# Minimum front speed with an autocatalytic acid amplifier

## Problem 1. Rate equations and scales

**Lecturer:** A resist film is baked at constant temperature from time $t=0$. Its composition varies along one coordinate $x$, which runs over the whole real axis. The acid has number concentration $h(x,t)$ and a constant diffusion coefficient $D$. An immobile amplifier has concentration $c(x,t)$, initially $c_0$ everywhere. Acid cleaves the amplifier at the rate $khc$ per unit volume, and each cleavage returns the catalyst and releases one new acid that behaves like the old one. There is no quencher, no acid loss and no uncatalysed cleavage. Exposure leaves a smooth, bounded acid image $h_0(x)\ge 0$.

Write the rate equations, remove their dimensions, and solve them for a uniform image.

### Solution

**Student:** Each cleavage adds one acid and removes one amplifier molecule, so

$$\frac{\partial h}{\partial t}=D\frac{\partial^2h}{\partial x^2}+khc,\qquad \frac{\partial c}{\partial t}=-khc. \tag{1}$$

I choose the time $\tau=1/(kc_0)$ and the length $\ell=\sqrt{D\tau}$, and set $T=t/\tau$, $X=x/\ell$, $H=h/c_0$, $C=c/c_0$ and $a(X)=h_0/c_0$. With subscripts $X$ and $T$ for partial derivatives,

$$H_T=H_{XX}+HC,\qquad C_T=-HC. \tag{2}$$

The concentrations stay non-negative, so $C$ cannot rise and $0\le C\le1$. For a uniform image $a=b$, the sum $H+C$ keeps the value $1+b$. Then $C_T=-(1+b-C)\,C$, and the solution with $C=1$ at $T=0$ is

$$C=\frac{1+b}{1+b\,e^{(1+b)T}}. \tag{3}$$

But the acid still moves by diffusion, which adds $2Dt$ to the variance of an image. How can that give a constant speed?

**Lecturer:** Acid that reaches fresh amplifier makes more acid there, and that acid diffuses in turn. Your two scales already combine into a speed, $\ell/\tau=\sqrt{Dkc_0}$. We need to show that the printed edge acquires a speed, and to find the factor in front of this scale.

## Problem 2. One equation for the printed edge

**Lecturer:** Let the acid also remove protecting groups from the polymer, without being consumed. The protected fraction $m$ starts at 1 and obeys $\partial m/\partial t=-k_dhm$. We take development to remove the film wherever $m<m_*$, with a fixed threshold $0<m_*<1$. Express $C$ and $m$ through the accumulated acid

$$u(X,T)=\int_0^T H(X,T')\,dT',$$

and find a closed equation for $u$.

### Solution

**Student:** The amplifier and the protecting groups are both immobile, so their equations integrate point by point:

$$C=e^{-u},\qquad m=e^{-(k_d/k)u}.$$

The film is removed where $u$ exceeds

$$u_*=\frac{k}{k_d}\ln\frac{1}{m_*}. \tag{4}$$

I define the right-hand edge $X_e(T)$ as the largest $X$ with $u=u_*$, and write $x_e=\ell X_e$. Yet $u$ depends on $H$, and $H$ is coupled to $C$, so I still have two equations.

**Lecturer:** Add the two equations (2). The reaction cancels and leaves $(H+C)_T=H_{XX}$. Integration from $0$ to $T$ gives $H+C-a-1=u_{XX}$. Now insert $H=u_T$ and $C=e^{-u}$:

$$u_T=u_{XX}+1-e^{-u}+a(X),\qquad u(X,0)=0. \tag{5}$$

The exposure appears as a permanent source $a(X)$. The amplifier appears as the source $1-e^{-u}$, which has slope 1 at $u=0$ and satisfies $1-e^{-u}\le u$.

## Problem 3. Speeds that are excluded

**Lecturer:** A travelling front is a solution of (2) that depends on $\xi=X-VT$ alone, with $V>0$. Far ahead, at $\xi\to+\infty$, we require fresh film: $H\to0$, $H'\to0$ and $C\to1$, where a prime means $d/d\xi$. Show that $V$ cannot be less than 2.

### Solution

**Student:** The equations become $-VH'=H''+HC$ and $VC'=HC$. Eliminating $HC$ gives $H''+V(H+C)'=0$. I integrate once and fix the constant far ahead:

$$H'=V(1-H-C),\qquad C'=\frac{HC}{V}. \tag{6}$$

At the fresh state $(H,C)=(0,1)$ the Jacobian of this system is

$$\begin{pmatrix}-V&-V\\ 1/V&0\end{pmatrix}.$$

A small deviation proportional to $e^{-\lambda\xi}$ therefore requires

$$\lambda^2-V\lambda+1=0,\qquad\text{or}\qquad V=\lambda+\frac1\lambda. \tag{7}$$

For $V<2$ the roots are complex, but their real part is $V/2$, so the deviation still decays. Why should I reject them?

**Lecturer:** With complex roots the fresh state is a spiral point. Every trajectory that approaches it winds around it and crosses the line $H=0$ into negative acid concentrations. A front with $H\ge0$ needs real roots, hence $V\ge2$. At $V=2$ the two roots merge at $\lambda=1$, where $\lambda+1/\lambda$ has its minimum.

## Problem 4. The slowest front exists

**Student:** That argument concerns the leading edge. Farther back the amplifier is depleted, and the nonlinear terms might forbid $V=2$ as well.

**Lecturer:** Then settle it in the $(H,C)$ plane. For $V\ge2$, show that trajectories of (6) cannot leave the triangle

$$C\ge0,\qquad 1-C\le H\le2(1-C)$$

as $\xi$ increases. Deduce that a front exists, and bound its width.

### Solution

**Student:** I take the sides in turn. On $C=0$ we have $C'=0$, so no trajectory crosses that side. On $H+C=1$ we have $H'=0$, so $(H+C)'=HC/V\ge0$ and the flow does not point outward. On $H=2(1-C)$,

$$(H+2C)'=-V(1-C)+\frac{4C(1-C)}{V}=\frac{(1-C)(4C-V^2)}{V}.$$

For $V\ge2$ and $C\le1$ this is at most zero, so the third side holds too. I still need a trajectory that starts in spent film and enters the triangle.

**Lecturer:** The spent state $(H,C)=(1,0)$ is a fixed point at one corner. Its Jacobian has the eigenvalues $-V$ and $1/V$, so it is a saddle. The growing direction is $(-V^2,\,V^2+1)$, which raises both $C$ and $H+C$ and thus points into the triangle. Along the trajectory that leaves in this direction, the bounds on $H$ turn the second equation of (6) into

$$\frac{C(1-C)}{V}\le C'\le\frac{2C(1-C)}{V}. \tag{8}$$

The left inequality drives $C$ to 1, and $H\le2(1-C)$ then drives $H$ to 0. A front therefore exists for every $V\ge2$, and 2 is the minimum speed.

**Student:** I define its width $\delta$ as the distance over which $C$ rises from $1/10$ to $9/10$. Between these limits $\int dC/[C(1-C)]=2\ln9$. For $V=2$, the inequalities (8) give

$$2\ell\ln9\le\delta\le4\ell\ln9. \tag{9}$$

## Problem 5. The speed launched by a localised image

**Student:** Now I have too many fronts. Every speed from 2 upward is allowed, so a larger dose could launch a faster one.

**Lecturer:** Call an image localised if it is not identically zero and obeys $a(X)\le Ae^{-|X|}$ for some constant $A$. Prove that every such image gives $X_e/T\to2$.

You may use the comparison principle. For diffusion equations with sources that are Lipschitz in the unknown, and solutions that grow at most exponentially in $|X|$, a solution with larger initial data and a larger source stays larger.

### Solution

**Student:** Since $C\le1$, the acid stays below any solution of $\bar H_T=\bar H_{XX}+\bar H$ that starts above it. The function $\bar H=Ae^{2T-X}$ is such a solution. Integrating over time gives

$$u\le\frac A2\left(e^{2T}-1\right)e^{-X}<\frac A2\,e^{2T-X}.$$

At the edge $u=u_*$, so

$$X_e<2T+\ln\frac{A}{2u_*}. \tag{10}$$

Scaling up the image multiplies $A$, which shifts this ceiling and leaves its slope unchanged. That disposes of my faster fronts. But I obtained the ceiling by ignoring depletion, and the edge could fall far behind it.

**Lecturer:** For a floor we use the spreading theorem of Aronson and Weinberger. Let $g$ be smooth, with $g(0)=g(U)=0$ and $0<g(w)\le g'(0)\,w$ for $0<w<U$. Let $w$ solve

$$w_T=w_{XX}+g(w)$$

from continuous data that lie between $0$ and $U$, vanish outside a bounded interval and are not identically zero. Then $w\to U$ uniformly on $|X|\le WT$ as $T\to\infty$, for every positive $W<2\sqrt{g'(0)}$.

**Student:** Our source $1-e^{-u}$ has no second zero, so the theorem does not apply to (5).

**Lecturer:** We apply it to a smaller source. Choose any $U>u_*$ and put

$$g(w)=\left(1-e^{-w}\right)\left(1-\frac wU\right).$$

This function meets the conditions with $g'(0)=1$, and on $0\le w\le U$ it does not exceed the source in (5). Diffusion makes $H$, and hence $u$, positive everywhere for $T>0$. At $T=1$ we can therefore start $w$ as a small bump beneath $u$, and comparison keeps $u\ge w$ afterwards.

Since $w\to U>u_*$, the edge lies beyond $W(T-1)$ at all sufficiently late times, for every $W<2$. Together with (10) this gives $X_e/T\to2$. Restoring the units,

$$\boxed{\;\lim_{t\to\infty}\frac{x_e(t)}{t}=v=2\sqrt{Dkc_0}\;} \tag{11}$$

The mirror argument gives the same speed for the left-hand edge. Under the premises of Problems 1 and 2, a localised image selects the minimum speed, whatever its amplitude and whatever the values of $k_d$ and $m_*$.

**Student:** Does the deprotection profile then become wider in proportion to $t$?

**Lecturer:** The deprotected region does, but the transition at its edge does not. Equation (11) holds for every threshold, so the distance between two contours of $m$ on the same side, divided by $t$, tends to zero. If we define blur as the distance by which the edge has advanced, it grows asymptotically as $vt$, linearly with bake time. Its ratio to the diffusion length tends to infinity, since

$$\frac{vt}{\sqrt{2Dt}}=\sqrt{\frac{2t}{\tau}}.$$

## Problem 6. A model EUV phenolic resist

**Lecturer:** Take a model of an EUV phenolic resist with a sulfonate-ester amplifier. Here $m$ is the fraction of protected phenol groups that remain protected, and $c$ is the ester concentration. We assume that each ester cleavage releases one sulfonic acid with the same $D$, $k$ and $k_d$ as the photoacid. An isolated exposed line leaves the image $h_0=h_p\,e^{-x^2/(2\sigma^2)}$. All the following parameters are assumed, so the results belong to the model.

| Assumed parameter | Value |
|---|---|
| Diffusion coefficient $D$ | 0.4 nm²/s |
| Ester concentration $c_0$ | 0.2 nm⁻³ |
| Cleavage constant $k$ | 0.5 nm³/s |
| Deprotection constant $k_d$ | 1 nm³/s |
| Threshold $m_*$ | 0.5 |
| Peak photoacid concentration $h_p$ | 0.02 nm⁻³ |
| Image width $\sigma$ | 4 nm |

Find the front speed, and bound the edge position after bakes of 60 s, 120 s and 240 s.

### Solution

**Student:** The scales are $\tau$ = 10 s and $\ell$ = 2 nm, and (4) gives $u_*$ = 0.347. In scaled form the image is $a=\varepsilon e^{-X^2/(2s^2)}$, with $\varepsilon=h_p/c_0$ = 0.100 and $s=\sigma/\ell$ = 2.

From $(|X|-s^2)^2\ge0$ it follows that $X^2/(2s^2)\ge|X|-s^2/2$. The image is thus localised, with $A=\varepsilon e^{s^2/2}$, and (11) gives

$v$ = 0.400 nm/s.

By (9), the travelling front of this speed has a width between 8.79 nm and 17.6 nm. But (11) is a limit, and my bake ends at a finite time. I cannot simply put the edge at $vt$.

**Lecturer:** For finite times, replace $C$ in the acid equation by a constant $\gamma$. The equation is then linear, and the Gaussian remains a Gaussian whose variance is $s^2+2T$ and whose area grows as $e^{\gamma T}$. Its accumulated acid is

$$I_\gamma(X,T)=\int_0^T\frac{\varepsilon s}{\sqrt{s^2+2T'}}\exp\left[\gamma T'-\frac{X^2}{2(s^2+2T')}\right]dT'. \tag{12}$$

Because $0\le C\le1$, comparison gives $I_0\le u\le I_1$. Let $x_-$ be the position where $I_0=u_*$, and $x_+$ the position where $I_1=u_*$. Then $x_-\le x_e\le x_+$, and $x_-$ is also the edge that the same exposure prints without amplifier.

**Student:** Solving these two conditions numerically, I find:

| Bake time (s) | $\sqrt{2Dt}$ (nm) | $x_-$ (nm) | $x_+$ (nm) | $vt$ (nm) |
|---|---|---|---|---|
| 60 | 6.93 | 3.05 | 21.7 | 24 |
| 120 | 9.80 | 7.79 | 45.5 | 48 |
| 240 | 13.9 | 13.3 | 93.2 | 96 |

At all three times even the ceiling $x_+$ lies below $vt$, so $vt$ overestimates the edge position.

To compare the bounds $x_-$ and $x_+$ with $vt$ and with the diffusion length $\sqrt{2Dt}$, I plot all four against bake time for the assumed parameters. The ceiling runs just below $vt$ and almost parallel to it, while the floor, which is the edge without amplifier, stays below the diffusion length up to 240 s. The edge with amplifier lies somewhere between the two bounds, which move apart as the bake continues.

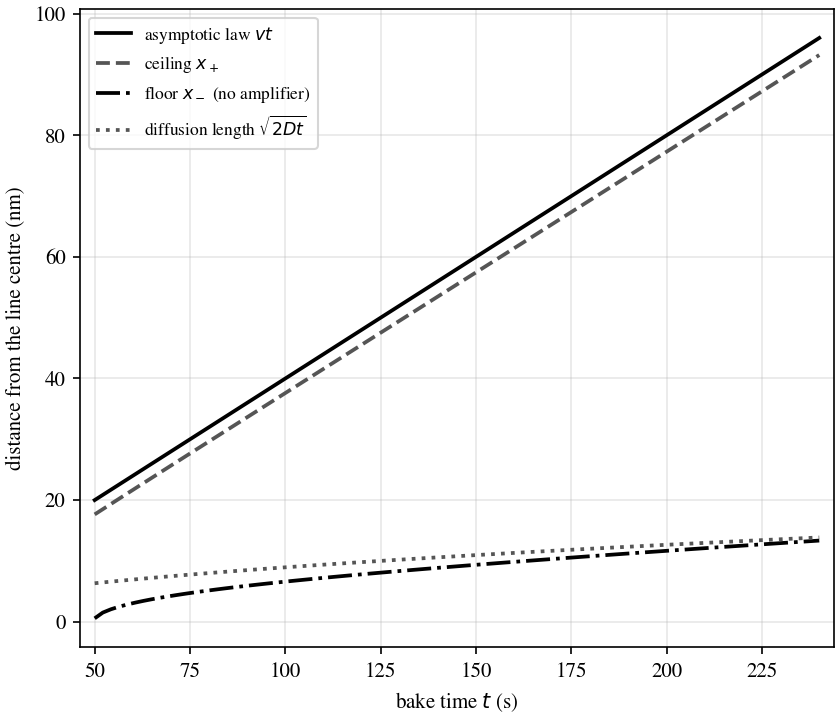

**Lecturer:** That agrees with (11), which fixes the limiting ratio $x_e/t$ and permits a lag that grows more slowly than $t$. Between the last two bakes the ceiling advances at an average of 0.397 nm/s, to be compared with $v$ = 0.400 nm/s.

## Problem 7. A bake window for the model resist

**Student:** If the edge runs away, what have I gained from the ester?

**Lecturer:** Bound the time at which the line first reaches the development threshold. Then find bake times for which the line opens while its half-width stays within $L$ = 16 nm. Finally, repeat the exposure with an assumed uniform acid background $h_b$ = 0.0002 nm⁻³ added to the image, and find a time after which no edge remains.

### Solution

**Student:** Without amplifier the centre reaches the threshold when

$$I_0(0,T)=\varepsilon s\left(\sqrt{s^2+2T}-s\right)=u_*,$$

which happens at 49.7 s. With amplifier, $u\le I_1(0,T)$ everywhere, so the line cannot open before $I_1(0,T)=u_*$, at 16.6 s. That is an earliest time, and it does not guarantee an opening.

**Lecturer:** As long as no point has reached the threshold, $C=e^{-u}$ exceeds $\gamma_*=e^{-u_*}$ = 0.707 everywhere. During that period $u\ge I_{\gamma_*}$. The threshold is therefore reached no later than the time at which $I_{\gamma_*}(0,T)=u_*$, which is 19.9 s. The ester shortens the opening time by a factor of at least 2.5.

**Student:** For the other end of the window I solve $I_1(L/\ell,T)=u_*$, which gives 45.9 s. Every bake between 19.9 s and 45.9 s thus opens the line and keeps $x_e\le L$. But the background is weaker than the peak of the image, so why should it change the conclusion about the speed?

**Lecturer:** A uniform background violates $a\le Ae^{-|X|}$, so the ceiling (10) is lost. The ester far from the line now reacts without waiting for the front. With $b=h_b/c_0$, comparison in (5) shows that $u$ is everywhere at least the uniform solution $-\ln C$ from (3). That solution reaches $u_*$ at

$$t_b=\frac{\tau}{1+b}\ln\frac{(1+b)e^{u_*}-1}{b}. \tag{13}$$

**Student:** This gives $t_b$ = 60.2 s, whereas without the ester the same background needs $\ln(1/m_*)/(k_dh_b)$ = 3470 s to reach the threshold. So with this background the whole model film develops away after any bake longer than $t_b$. Without background, the line keeps its two edges, and each advances at the asymptotic speed $2\sqrt{Dkc_0}$ = 0.400 nm/s.